\section*{Efficiency and fundamental current versus conduction angle}

\textbf{Lecturer.} Take a model silicon bipolar stage in class C at 100 MHz. The supply is $V_{CC}=12$ V, the peak collector current is $I_{\max}=1$ A, and the full conduction angle is $a=90^\circ$. With $\theta=2\pi f t$ measured from the current peak, the base drive sets the collector current to
\begin{equation}
i(\theta)=I_{\max}\,\frac{\cos\theta-\cos(a/2)}{1-\cos(a/2)},\qquad |\theta|<a/2,
\label{eq:pulse}
\end{equation}
and to zero in the rest of the period, with $0<a\le 2\pi$. The current does not depend on the collector voltage as long as that voltage is not negative. A lossless network shorts all harmonics and presents a real resistance $R$ at the fundamental. The collector voltage is then
\begin{equation}
v(\theta)=V_{CC}-V_1\cos\theta,\qquad V_1=RI_1,
\label{eq:voltage}
\end{equation}
where $I_1$ and $V_1$ are peak amplitudes. Full swing means $V_1=V_{CC}$, so that $v$ just touches zero. Efficiency $\eta$ means fundamental output power divided by collector supply power. What did you get for it at full swing?

\subsection*{Wrong attempt}

\textbf{Lecturer.} We mark this attempt as wrong before you read it out: its final formula is not the full-swing efficiency.

\textbf{Student.} Under protest. In class A, $a=2\pi$ and $I_1=I_{\max}/2$, so full swing needs
\begin{equation}
R_A=\frac{2V_{CC}}{I_{\max}}.
\label{eq:ra}
\end{equation}
The transistor, supply and peak current stay the same at a smaller angle, so I kept $R=R_A$. For the pulse I found the mean current $I_0$ and the fundamental $I_1$:
\begin{equation}
I_0=I_{\max}\frac{2\sin(a/2)-a\cos(a/2)}{2\pi(1-\cos(a/2))},\qquad
I_1=I_{\max}\frac{a-\sin a}{2\pi(1-\cos(a/2))}.
\label{eq:currents}
\end{equation}
Then
\begin{equation}
\eta_{\text{wrong}}=\frac{I_1^2R_A/2}{V_{CC}I_0}
=\frac{(a-\sin a)^2}{4\pi(1-\cos(a/2))\left(\sin(a/2)-\frac a2\cos(a/2)\right)}.
\label{eq:wrong}
\end{equation}
At $90^\circ$ this gives 0.583. That beats the class A value of $1/2$, so what is there to complain about?

\subsection*{The symptom}

\textbf{Lecturer.} Test it against a bound that needs no Fourier integral. At full swing, $v=V_{CC}(1-\cos\theta)$. During conduction $|\theta|<a/2$, so $v\le V_{CC}(1-\cos(a/2))$. The transistor's mean heat is the mean of $vi$, hence
\begin{equation}
P_{\text{heat}}\le V_{CC}I_0\,(1-\cos(a/2))
\quad\Longrightarrow\quad
\eta=1-\frac{P_{\text{heat}}}{V_{CC}I_0}\ge\cos(a/2).
\label{eq:bound}
\end{equation}
At your angle the bound is 0.707. Your 0.583 lies below it.

\textbf{Student.} But my formula gives $1/2$ at $a=2\pi$ and $\pi/4$ at $a=\pi$. Those are the full-swing values for class A and class B. Two correct checks should count for something.

\textbf{Lecturer.} They check two angles at which $I_1$ has the same value, $I_{\max}/2$. Put $a=2\pi$ and $a=\pi$ into \eqref{eq:currents} and you will see it. At both angles $R_A$ gives full swing, so neither check can expose the slip. Now let $a\to0$: the bound forces $\eta\to1$, while your formula tends to zero.

\subsection*{The faulty line}

\textbf{Student.} Then one of my currents is wrong.

\textbf{Lecturer.} Both are right. The faulty line is ``I kept $R=R_A$''. For $a<\pi$, rewrite the pulse as
\begin{equation}
i=I_{\max}\left[1-\frac{1-\cos\theta}{1-\cos(a/2)}\right]\le I_{\max}\cos\theta,
\label{eq:below}
\end{equation}
because $0<1-\cos(a/2)<1$. Equality holds at $\theta=0$ alone. The pulse therefore lies under the half-cosine of class B, and $\cos\theta$ is positive throughout it, so $I_1<I_{\max}/2$. With $R_A$ you get
\begin{equation}
V_1=R_AI_1=V_{CC}\,\frac{2I_1}{I_{\max}}<V_{CC}.
\label{eq:swing}
\end{equation}
In our stage $V_1$ is 7.44 V, and the collector voltage never falls below 4.56 V. The current peak passes through the transistor at that voltage and makes heat.

\textbf{Student.} Still, if I build the model with $R_A$, its efficiency is 0.583. The energy balance closes.

\textbf{Lecturer.} It does, and \eqref{eq:wrong} describes that underdriven load correctly for $a\le\pi$. It fails as an answer to the question of full swing.

\subsection*{The mended derivation}

\textbf{Student.} Then do it from the start, and show me where the load enters.

\textbf{Lecturer.} The currents come first, without any load. The mean is
\begin{equation}
I_0=\frac1{2\pi}\int_{-a/2}^{a/2}i\,d\theta
=I_{\max}\frac{2\sin(a/2)-a\cos(a/2)}{2\pi(1-\cos(a/2))}.
\label{eq:mean}
\end{equation}
For the fundamental, the integral of the numerator is
\begin{equation}
\int_{-a/2}^{a/2}\left(\cos\theta-\cos\tfrac a2\right)\cos\theta\,d\theta
=\frac a2+\frac{\sin a}2-2\sin\frac a2\cos\frac a2
=\frac{a-\sin a}2,
\label{eq:integral}
\end{equation}
and the prefactor $I_{\max}/[\pi(1-\cos(a/2))]$ gives
\begin{equation}
I_1=I_{\max}\frac{a-\sin a}{2\pi(1-\cos(a/2))}.
\label{eq:fundamental}
\end{equation}
Now the load enters. Full swing requires $RI_1=V_{CC}$ at the angle in use:
\begin{equation}
R(a)=\frac{V_{CC}}{I_1}
=\frac{2\pi V_{CC}(1-\cos(a/2))}{I_{\max}(a-\sin a)}.
\label{eq:load}
\end{equation}
The output power is $V_{CC}I_1/2$ and the supply power is $V_{CC}I_0$, so
\begin{equation}
\eta=\frac{I_1}{2I_0}
=\frac{a-\sin a}{4\left(\sin(a/2)-\frac a2\cos(a/2)\right)}.
\label{eq:eta}
\end{equation}

\textbf{Student.} Raising $R$ should choke the current, and you would lose what you gained.

\textbf{Lecturer.} By our premise the drive fixes $i$ while $v\ge0$. A larger $R$ raises $V_1$ at unchanged $I_1$, until $V_1=V_{CC}$. The supply power stays the same, and a larger share of it reaches the load.

\textbf{Student.} Then I shrink $a$ towards zero and collect an efficiency of 1 for free.

\textbf{Lecturer.} You pay in power. For small $a$, \eqref{eq:fundamental} becomes $I_1\approx 2aI_{\max}/(3\pi)$. At fixed $I_{\max}$ and $V_{CC}$ the output power goes to zero with $a$, and the required $R(a)$ grows without bound.

The two efficiency curves meet at $180^\circ$ and $360^\circ$, the two angles where the fundamental current crosses or reaches $I_{\max}/2$. Plotted against $a$ at fixed $I_{\max}$ and $V_{CC}$ are the full-swing $\eta$, your $\eta_{\text{wrong}}$ and $I_1/I_{\max}$; towards small angles $\eta$ climbs to 1, while the other two fall towards zero. Between the meeting points $I_1$ exceeds $I_{\max}/2$, so $R_A$ would demand $V_1>V_{CC}$, and there $\eta_{\text{wrong}}$ is only a formula, not the efficiency of our stage.

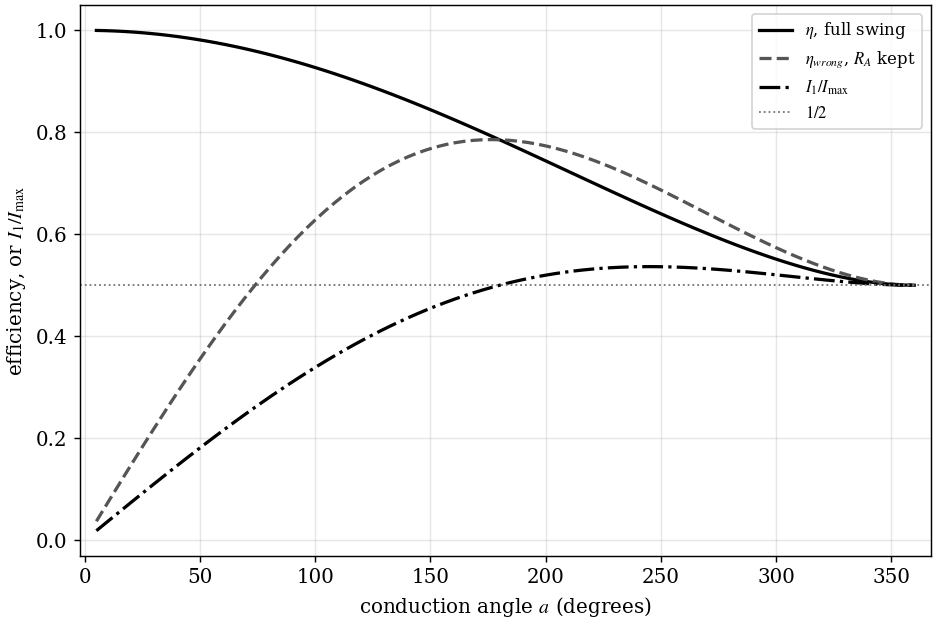

\subsection*{The size of the error}

\textbf{Lecturer.} In our stage each current pulse lasts 2.50 ns, with $I_0=0.165$ A and $I_1=0.310$ A. The supply delivers 1.98 W with either load.

\begin{center}
\begin{tabular}{lcc}
 & Class A load kept & Load for full swing \\
\hline
$R$ ($\Omega$) & 24 & 38.7 \\
$V_1$ (V) & 7.44 & 12 \\
Output power (W) & 1.15 & 1.86 \\
Heat (W) & 0.825 & 0.118 \\
Heat per period (nJ) & 8.25 & 1.18 \\
Efficiency & 0.583 & 0.940
\end{tabular}
\end{center}

\textbf{Student.} So my efficiency is too low by 0.357.

\textbf{Lecturer.} Yes, and your output power is too low by the factor $2I_1/I_{\max}=0.620$. The heat is too high by a factor of 6.99. The corrected efficiency also satisfies the bound \eqref{eq:bound} that yours broke.